Rayleigh waves on an isotropic half-space: from a stress-free surface to gold

A sound wave can be bound to the free surface of a solid. This guide derives its speed in eight problems. At each line marked "Predict", cover the text below it and commit to an answer before you read on.

Conventions. The solid is linear elastic, homogeneous and isotropic, with density ρ and Lamé constants λ and μ. It fills z ≥ 0, so z points into the solid, and the plane z = 0 is free of stress. The wave runs along y, and nothing depends on the third coordinate. The letter x is kept for a squared speed ratio. The bulk speeds are cL = √((λ + 2μ)/ρ) for longitudinal and cT = √(μ/ρ) for transverse waves. With wavenumber q > 0, angular frequency ω > 0 and surface speed c = ω/q, define

x = (c/cT)², k = (cT/cL)² = μ/(λ + 2μ).

Both μ and the bulk modulus K = λ + 2μ/3 are taken as positive. Then k = μ/(K + 4μ/3) lies between 0 and 3/4. The incompressible case k = 0 is the limit λ → ∞ at fixed μ. Physical displacements are real parts of the complex ones.

PROBLEM 1. Which waves fade with depth?

The displacement obeys ρ ∂²u/∂t² = (λ + μ)∇(∇·u) + μ∇²u. Insert u = (U_y, U_z) exp(−pqz) exp(i(qy − ωt)) and find the allowed decay constants p.

Predict: how many different values of p² will appear, and which bulk speed belongs to each?

Solution. Divide the equation of motion by μ and use (λ + μ)/μ = 1/k − 1. A derivative along y gives iq, and one along z gives −pq. After division by q² the two components read

(x − 1/k + p²) U_y − i p (1/k − 1) U_z = 0
−i p (1/k − 1) U_y + (x − 1 + p²/k) U_z = 0.

A nonzero solution needs a vanishing determinant, and the determinant factorises:

(p² − 1 + x) · (p² − 1 + kx)/k = 0.

So there are two values of p², one for each bulk speed. Name the positive roots

a = √(1 − kx) (longitudinal), b = √(1 − x) (transverse).

Both are real and positive if 0 < x < 1. Putting p = a into the first equation gives the direction (1, ia). Putting p = b gives (b, i). Since k < 1 and x > 0, a and b differ, and the general decaying motion in the y–z plane is

u_y = A exp(−aqz) + bB exp(−bqz)
u_z = i [aA exp(−aqz) + B exp(−bqz)],

with the common factor exp(i(qy − ωt)) left out.

PROBLEM 2. What does the free surface demand?

Two amplitudes are free. Write down the conditions that the surface puts on them.

Predict: two stresses must vanish, and there are two amplitudes. Will a nonzero wave exist at every speed, or at special speeds?

Solution. The shear stress is σ_yz = μ(∂u_y/∂z + ∂u_z/∂y). At z = 0 the first derivative is −q(aA + b²B), and the second is −q(aA + B). With 1 + b² = 2 − x,

σ_yz = −μq [2aA + (2 − x)B].

The normal stress is σ_zz = λ∇·u + 2μ ∂u_z/∂z. The transverse part has no divergence, which leaves ∇·u = iq(1 − a²)A = iqkxA at the surface. The second term is −2iμq(a²A + bB). Because λk = μ(1 − 2k), the factor of A is

(1 − 2k)x − 2(1 − kx) = x − 2,

in units of iμq. Hence

σ_zz = −iμq [(2 − x)A + 2bB].

Setting both stresses to zero gives two homogeneous equations:

2aA + (2 − x)B = 0
(2 − x)A + 2bB = 0.

They have a nonzero solution when their determinant vanishes, which is a condition on the speed.

Two other candidates drop out. A displacement along the third coordinate would decay as exp(−bqz), with surface stress proportional to its amplitude times b, so that amplitude is zero. For x ≥ 1 the transverse part does not decay and must be left out. The shear condition then reads 2aA = 0, which removes a decaying longitudinal part as well. A bound wave therefore needs 0 < x < 1.

PROBLEM 3. From the determinant to a cubic

Write the speed condition and free it of square roots.

Predict: squaring gives a polynomial of degree four. Which root of it can you name without calculation?

Solution. The determinant 4ab − (2 − x)² must vanish:

(2 − x)² = 4 √(1 − x) √(1 − kx).

This is the Rayleigh condition. For 0 < x < 1 both sides are positive, so squaring neither adds nor loses a root in this interval. The squared equation is

16 − 32x + 24x² − 8x³ + x⁴ = 16 − 16(1 + k)x + 16kx².

The constants cancel, so x = 0 is the root you could name. It has zero frequency and is no wave. Dividing by x leaves

x³ − 8x² + (24 − 16k)x − 16(1 − k) = 0.

The density has gone, and so has the wavenumber. The surface speed c = cT√x is the same at all wavelengths, because the half-space contains no length to compare with the wavelength.

PROBLEM 4. Is there one Rayleigh wave, or several?

A cubic may have three real roots. Show that exactly one lies between 0 and 1.

Predict: the cubic is awkward to solve for x. For which other letter is it easy to solve?

Solution. It is linear in k. Solving for k gives

k = 1 − x/2 − x³/(16(1 − x)).

Follow the right-hand side as x goes from 0 to 1. Its derivative is

dk/dx = −1/2 − x²(3 − 2x)/(16(1 − x)²),

which is negative throughout the interval. The right-hand side falls steadily from 1 towards −∞, and it passes each value of k with 0 ≤ k < 1 once. So every such solid has exactly one Rayleigh wave. Its speed is called cR, and from here on x = (cR/cT)².

The same curve says more: a larger k means a smaller x. At the stability edge k = 3/4 the cubic gives cR/cT = 0.6889, and at k = 0 it gives 0.9553. The ratio of every solid with positive K and μ lies between these two values, with the upper one reached in the incompressible limit.

PROBLEM 5. A case that factorises

Express k through Poisson's ratio ν and solve the cubic for ν = 1/4.

Predict: will cR/cT rise or fall when ν grows?

Solution. From λ/μ = 2ν/(1 − 2ν) and k = 1/(λ/μ + 2),

k = (1 − 2ν)/(2(1 − ν)) = 1 − 1/(2(1 − ν)).

This falls as ν grows, and x rises when k falls. So cR/cT rises with ν.

For ν = 1/4 we have k = 1/3. Three times the cubic is

3x³ − 24x² + 56x − 32 = (x − 4)(3x² − 12x + 8) = 0.

The roots are 4, 2 + 2/√3 and 2 − 2/√3. The last one lies between 0 and 1, so

x = 2 − 2/√3 = 0.8453, cR = 0.9194 cT.

PROBLEM 6. How does the surface move?

Use the Rayleigh condition to find the path of a surface point and the depth at which the motion along y vanishes.

Predict: is the motion larger along the surface or normal to it?

Solution. The shear condition gives B = −2aA/(2 − x). Since 4ab = (2 − x)², the displacement along the surface becomes

u_y = A [exp(−aqz) − (1 − x/2) exp(−bqz)].

At z = 0 this is Ax/2, while u_z = −iaAx/(2 − x). The ratio of the amplitudes is

|u_z|/|u_y| = 2a/(2 − x) = √(a/b).

Since a > b, the normal motion is the larger one. The factor −i puts the two components a quarter period apart, so each surface point traces an ellipse. With A real and positive, u_y at y = 0 goes as cos ωt and u_z as −sin ωt. After a quarter period the point is at its outermost position, and its velocity along y is negative. At the crest the surface moves against the wave.

The bracket in u_y vanishes where exp(−(a − b)qz) = 1 − x/2. With the wavelength Λ = 2π/q this depth is

z₀ = −Λ ln(1 − x/2)/(2π(a − b)).

Below z₀ the component u_y has the opposite sign.

PROBLEM 7. The incompressible limit and its neighbourhood

Solve the cubic for k = 0, and find how x starts to change when k becomes positive.

Predict: you know the sign of the change from Problem 4. What must you differentiate to get its size?

Solution. For k = 0 the equation is x³ − 8x² + 24x − 16 = 0. The substitution x = (8 + w)/3 removes the square term and gives w³ + 24w + 272 = 0. Cardano's formula then yields the real root

x₀ = (8 + 2∛(3√33 − 17) − 2∛(3√33 + 17))/3 = 0.91262,

so that cR = 0.9553 cT.

For the change, differentiate the cubic with respect to k while x follows its root:

(3x² − 16x + 24 − 16k) dx/dk + 16(1 − x) = 0.

At k = 0 the slope is

s = −16(1 − x₀)/(3x₀² − 16x₀ + 24) = −0.1175.

To first order in k, then, x ≈ x₀ + sk. The slope is small in magnitude compared with 1 because x₀ is close to 1, which makes the factor 1 − x₀ small.

PROBLEM 8. Gold

(a) Take a model half-space with an assumed Poisson ratio of 0.44, chosen to represent a gold-like metal. Find cR/cT and the surface motion.

(b) Then replace the assumed ratio by what the measured elastic constants of gold imply for a polycrystal.

Predict for (a): will cR/cT lie above or below its incompressible value, and will the tangent of Problem 7 come within one percent of the root?

Solution of (a). Problem 5 gives k = 0.1071. The tangent estimate is x ≈ 0.9000, and the root of the cubic is x = 0.8980. The two agree within one percent. The root gives

cR = 0.9476 cT,

which lies below the incompressible value 0.9553 cT, as the falling curve of Problem 4 requires.

The plot below shows cR/cT against k from the incompressible limit to the stability edge, once from the root of the cubic and once from the tangent estimate x ≈ x₀ + sk, with a vertical line at the model's k = 0.1071. The two curves nearly coincide there, but they separate as k grows. At k = 3/4 the root gives 0.6889, while the tangent estimate gives 0.9080.

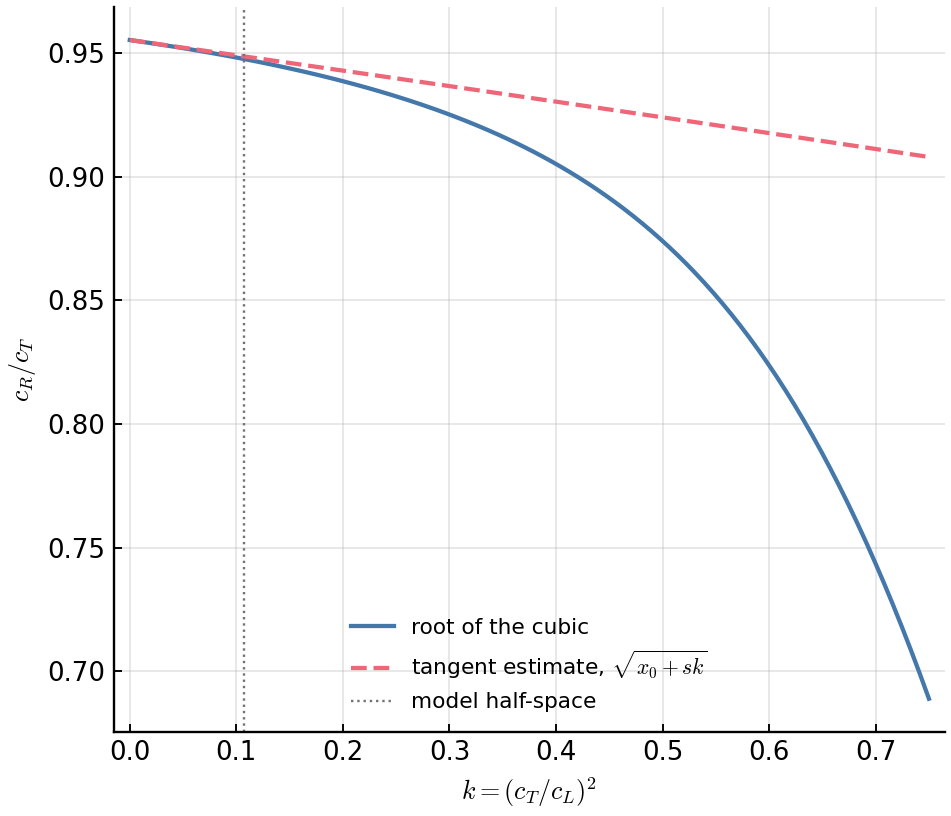

The decay constants are a = 0.951 and b = 0.319. The transverse part therefore reaches deeper than the longitudinal part. The normal amplitude at the surface is √(a/b) = 1.73 times the amplitude along y, and u_y changes sign at a depth of 0.150 wavelengths.

Solution of (b). A gold crystal is cubic and has three elastic constants. Values compiled by D. N. Blaschke for room temperature are C11 = 192.44 GPa, C12 = 162.98 GPa and C44 = 42 GPa. An isotropic crystal would need C44 = (C11 − C12)/2, but here the right-hand side is 14.7 GPa. One crystal is therefore outside the premises of this guide.

Take instead a thick polycrystal with randomly oriented, perfectly bonded crystallites, and a wavelength and decay depths long compared with them. It is treated as an isotropic solid with effective moduli. Under uniform compression all cubic crystallites respond alike, so the bulk modulus is

K = (C11 + 2C12)/3 = 173 GPa.

By Hill's theorem the effective shear modulus G, which takes the place of μ, lies between the Reuss average G_R and the Voigt average G_V:

5/G_R = 4/(C11 − C12) + 3/C44, G_V = (C11 − C12 + 3C44)/5.

Predict: which of the two averages gives the larger cR/cT?

Since k = G/(K + 4G/3) = 1/(K/G + 4/3), a larger G means a larger k and hence a smaller x. The Reuss average gives the larger ratio. Poisson's ratio follows from ν = (K − 2G/3)/(2(K + G/3)).

Average | G (GPa) | ν | k | cR/cT
Reuss | 24.1 | 0.433 | 0.118 | 0.9467
Voigt | 31.1 | 0.415 | 0.145 | 0.9443

For this gold polycrystal the Rayleigh speed thus lies between 0.9443 and 0.9467 times its own transverse speed √(G/ρ). No density was needed, since the ratio depends on k alone.

The assumed ν = 0.44 of part (a) is larger than both values of ν in the table. By the rule of Problem 5 the model's ratio must then lie above the interval found for the polycrystal, and its value 0.9476 does. All three ratios stay below the incompressible limit 0.9553.